\section*{Problem: crossover pressure for chromium and iodine in close-spaced transport}

A chromium source plate and a sink plate of equal area face each other across a gap of width $L$. The gap holds iodine vapour, and chromium is carried by the reaction
\begin{equation}
\mathrm{Cr(s)} + \mathrm{I_2(g)} \rightleftharpoons \mathrm{CrI_2(g)} .
\label{eq:reaction}
\end{equation}

\textbf{Premises of the model.}
\begin{itemize}
\item The gas is ideal and consists of $\mathrm{I_2}$ and $\mathrm{CrI_2}$ molecules. The solid at both plates is pure chromium with unit activity, and no iodide condenses.
\item Transport is steady and one-dimensional, and the total pressure $P$ is uniform. Thermal diffusion is left out.
\item The plate temperatures $T_1$ (source) and $T_2$ (sink) fix the two equilibria. The gas concentration and the diffusion coefficient are taken at the mean temperature $T_\mathrm{m}=(T_1+T_2)/2$.
\item The diffusion coefficient is $D=D_1/P$, where $D_1$ does not depend on $P$.
\item At each plate the forward reaction is first order in $\mathrm{I_2}$ and the reverse reaction is first order in $\mathrm{CrI_2}$. Their rate coefficients do not depend on $P$.
\end{itemize}

\textbf{Given conditions.} $T_1=920\,\mathrm{K}$, $T_2=880\,\mathrm{K}$, $L=1.0\,\mathrm{mm}$, and the mass of a chromium atom, $m_\mathrm{Cr}=52.00\,\mathrm{amu}$.

\textbf{Assumed parameters of the model.}
\begin{itemize}
\item equilibrium constant at the source: $K_1=0.005$
\item reaction enthalpy, constant between $T_2$ and $T_1$: $\Delta H=80\,\mathrm{kJ\,mol^{-1}}$
\item diffusion parameter at $T_\mathrm{m}$: $D_1=0.80\,\mathrm{Pa\,m^2\,s^{-1}}$
\item surface exchange coefficients, each the sum of the forward and reverse rate coefficients: $k_1=2.0\,\mathrm{m\,s^{-1}}$ at the source and $k_2=1.0\,\mathrm{m\,s^{-1}}$ at the sink
\end{itemize}

\textbf{Tasks.}
\begin{enumerate}
\item[(a)] Find the equilibrium mole fractions $x_1$ and $x_2$ of $\mathrm{CrI_2}$ at the two plates, and the direction of transport.
\item[(b)] Derive the molar flux $J$ of chromium as a function of $P$.
\item[(c)] Derive the two limiting laws and the pressure $P^*$ at which they intersect. Evaluate $P^*$.
\item[(d)] Calculate the flux, the mass deposited per area and time, and the local order $n=\mathrm{d}\ln J/\mathrm{d}\ln P$ at $0.2$, $1.0$ and $8.0\,\mathrm{kPa}$.
\item[(e)] Find the mole fractions in the gas next to each plate at $1.0\,\mathrm{kPa}$.
\item[(f)] Find the pressure at which the flux reaches the fraction $f=0.9$ of its high-pressure limit. Then find the gap for which $8.0\,\mathrm{kPa}$ is the crossover pressure, and the factor by which the flux at that pressure changes when the gap is set to this value at fixed plate temperatures.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Equilibrium mole fractions}

Let $x$ be the mole fraction of $\mathrm{CrI_2}$, so that $\mathrm{I_2}$ has the mole fraction $1-x$. Reaction (\ref{eq:reaction}) has one gas molecule on each side, and the total pressure cancels from the equilibrium constant:
\begin{equation}
K_i=\frac{x_iP}{(1-x_i)P}=\frac{x_i}{1-x_i},
\qquad
x_i=\frac{K_i}{1+K_i}.
\label{eq:xeq}
\end{equation}
The equilibrium mole fractions therefore stay fixed when $P$ is changed at fixed plate temperatures. For constant $\Delta H$ the van 't Hoff equation integrates to
\begin{equation}
K_2=K_1\exp\left[-\frac{\Delta H}{R}\left(\frac{1}{T_2}-\frac{1}{T_1}\right)\right]=0.003108.
\end{equation}
Equation (\ref{eq:xeq}) then gives
\begin{equation}
x_1=0.004975,\qquad x_2=0.003099,\qquad \Delta x=x_1-x_2=0.001877.
\end{equation}
Since $x_1>x_2$, $\mathrm{CrI_2}$ diffuses from the hotter source to the cooler sink, where chromium is deposited.

\subsection*{(b) Flux as a function of pressure}

\textbf{Surface steps.} The total gas concentration is $c=P/(RT_\mathrm{m})$. With forward and reverse rate coefficients $k_\mathrm{f}$ and $k_\mathrm{r}$, the net rate of $\mathrm{CrI_2}$ formation per area at a plate is
\begin{equation}
r=k_\mathrm{f}c(1-x)-k_\mathrm{r}cx
=(k_\mathrm{f}+k_\mathrm{r})\,c\left(\frac{k_\mathrm{f}}{k_\mathrm{f}+k_\mathrm{r}}-x\right).
\end{equation}
The rate vanishes at equilibrium, so the fraction in the bracket is the equilibrium mole fraction of that plate. The sum $k_\mathrm{f}+k_\mathrm{r}$ is its exchange coefficient. Place the source at $z=0$ and the sink at $z=L$, and count $J$ as positive from source to sink. Then
\begin{equation}
J=k_1c\,[x_1-x(0)],\qquad J=k_2c\,[x(L)-x_2].
\label{eq:surface}
\end{equation}

\textbf{Diffusion step.} Each $\mathrm{CrI_2}$ molecule formed at a plate replaces one $\mathrm{I_2}$ molecule. In the steady state the two molar fluxes are equal and opposite throughout the gap, and the molar-average velocity is zero. Fick's law then has no convective term, and a uniform $J$ requires a linear profile:
\begin{equation}
J=\frac{cD}{L}\,[x(0)-x(L)].
\label{eq:diff}
\end{equation}

\textbf{Sum of the steps.} Solve (\ref{eq:surface}) and (\ref{eq:diff}) for the three mole-fraction differences and add them. The unknown values $x(0)$ and $x(L)$ cancel:
\begin{equation}
\Delta x=\frac{J}{c}\left(\frac{1}{k_1}+\frac{L}{D}+\frac{1}{k_2}\right).
\end{equation}
Inserting $c=P/(RT_\mathrm{m})$ and $D=D_1/P$ gives
\begin{equation}
J=\frac{P\,\Delta x}{RT_\mathrm{m}\left(S+LP/D_1\right)},
\qquad S=\frac{1}{k_1}+\frac{1}{k_2}.
\label{eq:flux}
\end{equation}

\subsection*{(c) Limiting laws and crossover pressure}

For $P\to0$ the surface term $S$ dominates the bracket in (\ref{eq:flux}). For $P\to\infty$ the diffusion term $LP/D_1$ dominates. The limiting laws are
\begin{equation}
J_\mathrm{s}=\frac{P\,\Delta x}{RT_\mathrm{m}S},
\qquad
J_\infty=\frac{D_1\,\Delta x}{RT_\mathrm{m}L}.
\label{eq:limits}
\end{equation}
The surface-controlled flux is proportional to $P$. The diffusion-controlled flux is independent of $P$, because the rise of $c$ cancels the fall of $D$. Setting $J_\mathrm{s}=J_\infty$ gives the crossover pressure
\begin{equation}
P^*=\frac{D_1}{L}\left(\frac{1}{k_1}+\frac{1}{k_2}\right).
\label{eq:pstar}
\end{equation}
With this quantity, (\ref{eq:flux}) becomes
\begin{equation}
J=J_\infty\,\frac{P}{P+P^*}.
\label{eq:compact}
\end{equation}
The change of regime is gradual: at $P=P^*$ the flux is half of $J_\infty$, and the surface and diffusion terms are equal.

\textbf{Numbers.} The two factors of (\ref{eq:pstar}) are
\begin{equation}
\frac{D_1}{L}=\frac{0.80\,\mathrm{Pa\,m^2\,s^{-1}}}{1.0\,\mathrm{mm}}=0.800\,\mathrm{kPa\,m\,s^{-1}},
\qquad
S=1.50\,\mathrm{s\,m^{-1}},
\end{equation}
and their product is
\begin{equation}
P^*=1.20\,\mathrm{kPa}.
\end{equation}
The sink contributes the fraction $(1/k_2)/S=0.667$ of the surface term.

The chromium flux $J$ from (\ref{eq:compact}) is plotted against the total pressure on logarithmic axes, together with the two limiting laws, for $L=1.0\,\mathrm{mm}$, $T_1=920\,\mathrm{K}$, $T_2=880\,\mathrm{K}$ and the assumed parameters of the model. The limiting laws intersect at $P^*$, where the full result lies at half their common value. It approaches the proportional law at low pressure and the constant law at high pressure.

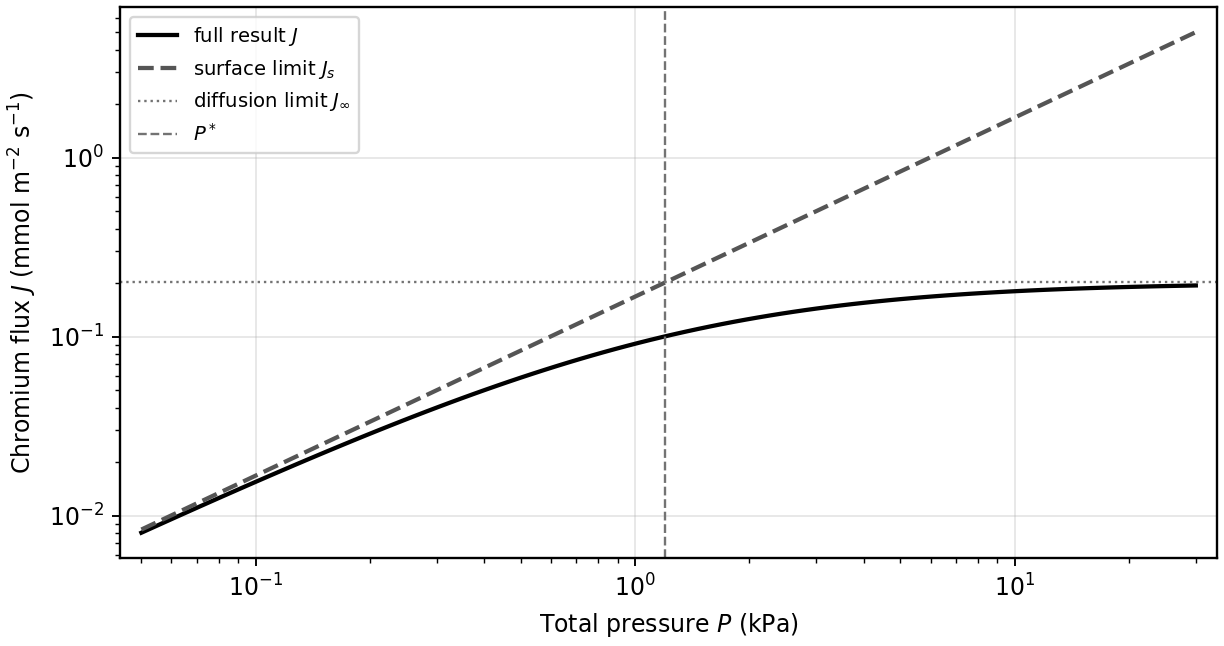

\subsection*{(d) Flux, deposited mass and local order}

With $T_\mathrm{m}=900\,\mathrm{K}$ the thermal factor is $RT_\mathrm{m}=7.48\,\mathrm{kJ\,mol^{-1}}$. Since $1\,\mathrm{kJ}=1\,\mathrm{kPa\,m^3}$, the high-pressure limit is
\begin{equation}
J_\infty=\frac{(0.800\,\mathrm{kPa\,m\,s^{-1}})\,(0.001877)}{7.48\,\mathrm{kJ\,mol^{-1}}}
=0.201\,\mathrm{mmol\,m^{-2}\,s^{-1}}.
\end{equation}
Each mole of $\mathrm{CrI_2}$ that reacts at the sink deposits one mole of chromium, so the mass deposited per area and time is $\dot m=J\,m_\mathrm{Cr}N_\mathrm{A}$. Differentiating the logarithm of (\ref{eq:compact}) gives the local order
\begin{equation}
n=\frac{\mathrm{d}\ln J}{\mathrm{d}\ln P}=1-\frac{P}{P+P^*}=\frac{P^*}{P+P^*}.
\end{equation}
The results are:

\begin{center}
\begin{tabular}{cccc}
\hline
$P$ / kPa & $J$ / $\mathrm{mmol\,m^{-2}\,s^{-1}}$ & $\dot m$ / $\mathrm{mg\,m^{-2}\,s^{-1}}$ & $n$ \\
\hline
$0.2$ & $0.0287$ & $1.49$ & $0.857$ \\
$1.0$ & $0.0912$ & $4.74$ & $0.545$ \\
$8.0$ & $0.174$ & $9.07$ & $0.130$ \\
\hline
\end{tabular}
\end{center}

The order falls from near one towards zero as control passes from the surfaces to diffusion. The errors of the limiting laws follow from (\ref{eq:limits}) and (\ref{eq:compact}):
\begin{equation}
\frac{J_\mathrm{s}}{J}-1=\frac{P}{P^*},
\qquad
\frac{J_\infty}{J}-1=\frac{P^*}{P}.
\end{equation}
At $0.2\,\mathrm{kPa}$ the proportional law overestimates the flux by $16.7$ per cent. At $8.0\,\mathrm{kPa}$ the constant law overestimates it by $15$ per cent.

\subsection*{(e) Mole fractions next to the plates}

Equation (\ref{eq:surface}) with $c=P/(RT_\mathrm{m})$ gives
\begin{equation}
x(0)=x_1-\frac{JRT_\mathrm{m}}{k_1P},
\qquad
x(L)=x_2+\frac{JRT_\mathrm{m}}{k_2P}.
\end{equation}
At $P=1.0\,\mathrm{kPa}$, where $J=0.0912\,\mathrm{mmol\,m^{-2}\,s^{-1}}$, the values are
\begin{equation}
x(0)=0.004634,\qquad x(L)=0.003781.
\end{equation}
The gas is below equilibrium with respect to $\mathrm{CrI_2}$ at the source and above it at the sink, as a net reaction at each plate requires. The difference across the gap is the fraction
\begin{equation}
\frac{x(0)-x(L)}{\Delta x}=\frac{P}{P+P^*}=0.455
\end{equation}
of the total difference; the rest drives the two surface steps. Inserting $x(0)$ and $x(L)$ in (\ref{eq:diff}) returns the flux in the table, which checks the solution.

\subsection*{(f) Choice of pressure and gap}

Setting $J=fJ_\infty$ in (\ref{eq:compact}) and solving for the pressure gives
\begin{equation}
P_f=\frac{f}{1-f}\,P^*=10.8\,\mathrm{kPa}.
\end{equation}
For a chosen pressure $P$, equation (\ref{eq:pstar}) gives the gap at which this pressure is the crossover pressure:
\begin{equation}
L^*=\frac{D_1S}{P}=0.150\,\mathrm{mm}
\qquad\text{at } P=8.0\,\mathrm{kPa}.
\end{equation}
At $L=L^*$ the bracket in (\ref{eq:flux}) equals $2S$. At the original gap it equals $S(1+P/P^*)$, with $P^*$ from part (c). At fixed plate temperatures $\Delta x$ is unchanged, so the ratio of the fluxes is
\begin{equation}
\frac{J(L^*)}{J(L)}=\frac{1}{2}\left(1+\frac{P}{P^*}\right)=3.83.
\end{equation}
The narrower gap raises the flux by this factor. Narrowing it further at the same pressure brings the flux towards the surface-controlled value $J_\mathrm{s}$, which is twice $J(L^*)$ and does not depend on the gap.